# Pairing of Cr$_i^+$ with B$^-$ in silicon: diffusion-limited rate and Coulomb capture radius

## Problem

Boron-doped Si holds interstitial chromium, Cr$_i^+$, which diffuses and pairs with substitutional B$^-$:

$$\mathrm{Cr}_i^+ + \mathrm{B}^- \rightarrow (\mathrm{Cr}_i\mathrm{B})^0 .$$

**Data**

- Temperature $T$ = 300 K.
- Boron concentration $N_B$ = 10¹⁶ cm⁻³; initial unpaired chromium $n_0$ = 10¹³ cm⁻³. No pairs at $t=0$.
- Static dielectric constant of Si $\varepsilon$ = 11.7 (300 K; compiled value, Ioffe Institute).
- Assumed diffusivity of Cr$_i^+$: $D_A$ = 2 × 10⁻¹⁷ cm²/s. Boron is assumed immobile: $D_B$ = 0 cm²/s.
- Assumed contact distance, at which a pair counts as formed: $a$ = 0.25 nm.

**Premises**

- All B is negative and all unpaired Cr is positive, each with one elementary charge.
- Si acts as a dielectric continuum down to $r=a$. Free carriers do not screen the attraction.
- Every arrival at $r=a$ gives a pair; pairs do not dissociate.
- Each boron atom collects Cr independently of the others.

**Tasks**

(a) Derive $k(t)$ for an absorbing sphere without interaction. For radius $a$, find when the transient term has fallen to a fraction $\eta$ = 0.01 of the steady term.

(b) Derive the steady capture radius with interaction $U(r)$. Evaluate it for Coulomb attraction and repulsion.

(c) Find the rate constant, the pairing time constant, and the times for half and for nine tenths of the Cr to pair. Compare with a non-interacting impurity of equal $D$ and $a$.

(d) In a second sample with the same $T$, $N_B$ and $n_0$, half of the Cr is paired after 5 × 10⁵ s (a made-up reading). Find $D$.

## Solution

### Conventions

- $n(t)$: concentration of unpaired Cr.
- $g(r,t)$: Cr concentration at distance $r$ from an unpaired B, divided by $n$; $g\to1$ far away.
- $k$: inward flow through a sphere around one B, divided by $n$. Unit: cm³/s.
- $U(\infty)=0$. SI form of Coulomb's law.
- One day is 86400 s.

With $N$ the concentration of unpaired boron, the rate law is

$$\frac{dn}{dt}=-k\,n\,N .$$

**Relative diffusivity.** Independent displacements add in variance:

$$\langle|\Delta\mathbf r_A-\Delta\mathbf r_B|^2\rangle=6(D_A+D_B)t .$$

So the separation diffuses with $D=D_A+D_B$. Here $D$ = 2.00 × 10⁻¹⁷ cm²/s.

### (a) Absorbing sphere, no interaction

Let the sphere have radius $R$. For $r>R$,

$$\frac{\partial g}{\partial t}=\frac{D}{r}\frac{\partial^2 (rg)}{\partial r^2},\qquad g(R,t)=0,\quad g(r,0)=1,\quad g(\infty,t)=1 .$$

The function $v=r(1-g)$ obeys the one-dimensional diffusion equation, with $v(R,t)=R$ and $v(r,0)=0$. Its solution is a complementary error function, so

$$g(r,t)=1-\frac{R}{r}\,\mathrm{erfc}\!\left(\frac{r-R}{\sqrt{4Dt}}\right).$$

The slope at the surface is

$$\left.\frac{\partial g}{\partial r}\right|_{R}=\frac1R+\frac1{\sqrt{\pi Dt}} .$$

Multiply by $4\pi R^2D$:

$$\boxed{k(t)=4\pi RD\left[1+\frac{R}{\sqrt{\pi Dt}}\right]}$$

- First term: steady flow.
- Second term: collection of the Cr that starts close to the sphere. It decays as $t^{-1/2}$.

The transient term equals $\eta$ times the steady term when $R/\sqrt{\pi Dt}=\eta$. With $R=a$,

$$t_\eta=\frac{a^2}{\pi D\eta^2}.$$

Insert $a$ = 2.50 × 10⁻⁸ cm and $D$ = 2.00 × 10⁻¹⁷ cm²/s:

$t_\eta$ = 9.95 × 10⁴ s.

### (b) Steady capture radius with interaction

**Flux.** Each species drifts with mobility $D_i/k_BT$ (Einstein relation). The forces on the partners are opposite, so the relative drift velocity is $-(D/k_BT)\,dU/dr$. The inward flow per unit $n$ is

$$k=4\pi r^2D\left(\frac{dg}{dr}+\frac{g}{k_BT}\frac{dU}{dr}\right)
=4\pi r^2D\,e^{-U/k_BT}\frac{d}{dr}\left(g\,e^{U/k_BT}\right).$$

**Steady state.** $k$ is the same at every $r$. Divide by $4\pi r^2De^{-U/k_BT}$ and integrate from $a$, where $g=0$, to infinity, where $g\,e^{U/k_BT}=1$:

$$1=\frac{k}{4\pi D}\int_a^\infty e^{U/k_BT}\frac{dr}{r^2}.$$

Hence

$$\boxed{k=4\pi R_{\rm eff}D,\qquad R_{\rm eff}=\left[\int_a^\infty e^{U(r)/k_BT}\frac{dr}{r^2}\right]^{-1}}$$

For $U=0$ the integral is $1/a$, and $R_{\rm eff}=a$: the steady part of (a) returns.

**Coulomb length.** Define $r_c$ by $|U(r_c)|=k_BT$:

$$r_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon k_BT},\qquad \frac{U}{k_BT}=\mp\frac{r_c}{r},$$

upper sign for attraction.

- $e^2/(4\pi\varepsilon_0\varepsilon)$ = 0.123 eV nm
- $k_BT$ = 0.0259 eV
- Quotient: $r_c$ = 4.76 nm

**Attraction.** Substitute $u=1/r$:

$$\int_0^{1/a}e^{-r_cu}\,du=\frac{1-e^{-r_c/a}}{r_c}
\quad\Rightarrow\quad R_{\rm eff}=\frac{r_c}{1-e^{-r_c/a}} .$$

**Repulsion.** Replace $r_c$ by $-r_c$ in the exponent:

$$\int_0^{1/a}e^{r_cu}\,du=\frac{e^{r_c/a}-1}{r_c}
\quad\Rightarrow\quad R_{\rm eff}=\frac{r_c}{e^{r_c/a}-1} .$$

**Profile for attraction.** Integrating from $a$ to $r$ instead of to infinity gives

$$g(r)=\frac{1-e^{r_c/r-r_c/a}}{1-e^{-r_c/a}} .$$

It vanishes at $a$, tends to 1 far away, and carries the same flow through every sphere.

**Numbers.** The first row is the problem's contact distance. The other two are further assumed values, which show the role of $a$. The repulsive column stands for a model trap with charge $+e$.

| $a$ (nm) | $r_c/a$ | $R_{\rm eff}$, attraction (nm) | $R_{\rm eff}$, repulsion (nm) |
|---|---|---|---|
| 0.25 | 19.0 | 4.76 | 2.56 × 10⁻⁸ |
| 1 | 4.76 | 4.80 | 0.0411 |
| 3 | 1.59 | 5.98 | 1.22 |

Checks on the two formulas:

- Their difference is $r_c$ for any $a$.
- Their ratio, attraction to repulsion, is $e^{r_c/a}$.
- For $r_c\to0$ both tend to $a$.

For attraction, the relative excess of $R_{\rm eff}$ over $r_c$ is $1/(e^{r_c/a}-1)$. It is 0.00863 for $a$ = 1 nm and 0.257 for $a$ = 3 nm. When $a\ll r_c$, the Coulomb length sets the capture radius and the contact distance drops out.

The capture radius $R_{\rm eff}$ is plotted against the contact distance $a$ for attraction, no interaction and repulsion, at $T$ = 300 K and $\varepsilon$ = 11.7. Towards small $a$ the curve for attraction levels off at $r_c$, while the one for repulsion drops to nearly zero well before $a$ does. At large $a$ both rise with $a$, one above and one below the line $R_{\rm eff}=a$, and stay $r_c$ apart.

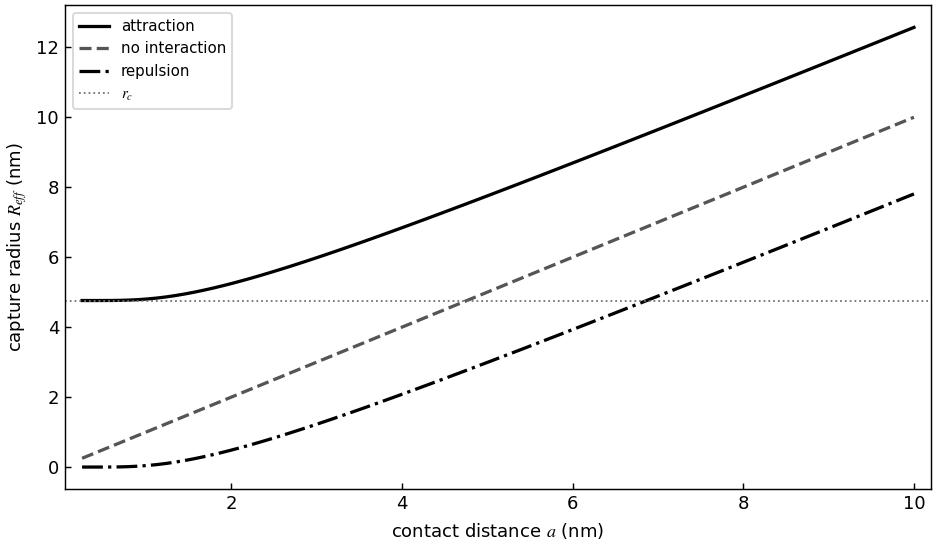

### (c) Pairing of Cr$_i^+$ with B$^-$

**Rate constant.** Use the steady law from $t=0$ on; this is a further premise.

$$k=4\pi R_{\rm eff}D$$

With $R_{\rm eff}$ = 4.76 × 10⁻⁷ cm and $D$ = 2.00 × 10⁻¹⁷ cm²/s:

$k$ = 1.20 × 10⁻²² cm³/s.

**Kinetics.** Each pair uses one B, so the unpaired boron stays between $N_B-n_0$ and $N_B$. Set $N=N_B$. This shortens a computed pairing time by at most the fraction $n_0/N_B$ = 0.00100. Then

$$n(t)=n_0e^{-t/\tau},\qquad \tau=\frac1{kN_B}=\frac{1}{4\pi R_{\rm eff}DN_B}.$$

Units: 1/[(cm³/s)(cm⁻³)] = s.

- $\tau$ = 8.36 × 10⁵ s = 9.67 days
- Half paired: $t_{1/2}=\tau\ln2$ = 5.79 × 10⁵ s = 6.71 days
- Nine tenths paired: $t_{9/10}=\tau\ln10$ = 1.92 × 10⁶ s = 22.3 days

These times scale as $1/D$ and rest on the assumed $D_A$.

**Non-interacting impurity.** Now $R=a$, and (a) supplies the full time dependence. Integrate $k(t)$:

$$\int_0^t k\,dt'=4\pi aD\left[t+2a\sqrt{\frac{t}{\pi D}}\right],\qquad
n=n_0\exp\!\left(-N_B\int_0^tk\,dt'\right).$$

The steady term alone gives

$$\tau_a=\frac1{4\pi aDN_B}$$

$\tau_a$ = 1.59 × 10⁷ s = 184 days.

At $t=\tau_a$ the transient adds the fraction $2a/\sqrt{\pi D\tau_a}$ = 0.00158 to the exponent.

The steady rates differ by the factor

$$\frac{\tau_a}{\tau}=\frac{R_{\rm eff}}{a},$$

here 19.0. In this model the Coulomb attraction speeds up pairing by that factor.

### (d) Diffusivity from a half-time

Solve $t_{1/2}=\tau\ln2$ for $D$:

$$D=\frac{\ln2}{4\pi R_{\rm eff}N_Bt_{1/2}} .$$

With $R_{\rm eff}$ = 4.76 × 10⁻⁷ cm, $N_B$ = 10¹⁶ cm⁻³ and $t_{1/2}$ = 5 × 10⁵ s:

$D$ = 2.32 × 10⁻¹⁷ cm²/s.

Units: 1/[(cm)(cm⁻³)(s)] = cm²/s.

Using $a$ in place of $R_{\rm eff}$ would give 4.41 × 10⁻¹⁶ cm²/s, too large by the factor $R_{\rm eff}/a$. A diffusivity drawn from pairing kinetics thus depends on the capture radius put in.

## Results

| Quantity | Value |
|---|---|
| Coulomb length $r_c$ | 4.76 nm |
| Capture radius, Cr$_i^+$ and B$^-$ | 4.76 nm |
| Rate constant $k$ | 1.20 × 10⁻²² cm³/s |
| Time constant $\tau$ | 8.36 × 10⁵ s |
| $D$ of the second sample | 2.32 × 10⁻¹⁷ cm²/s |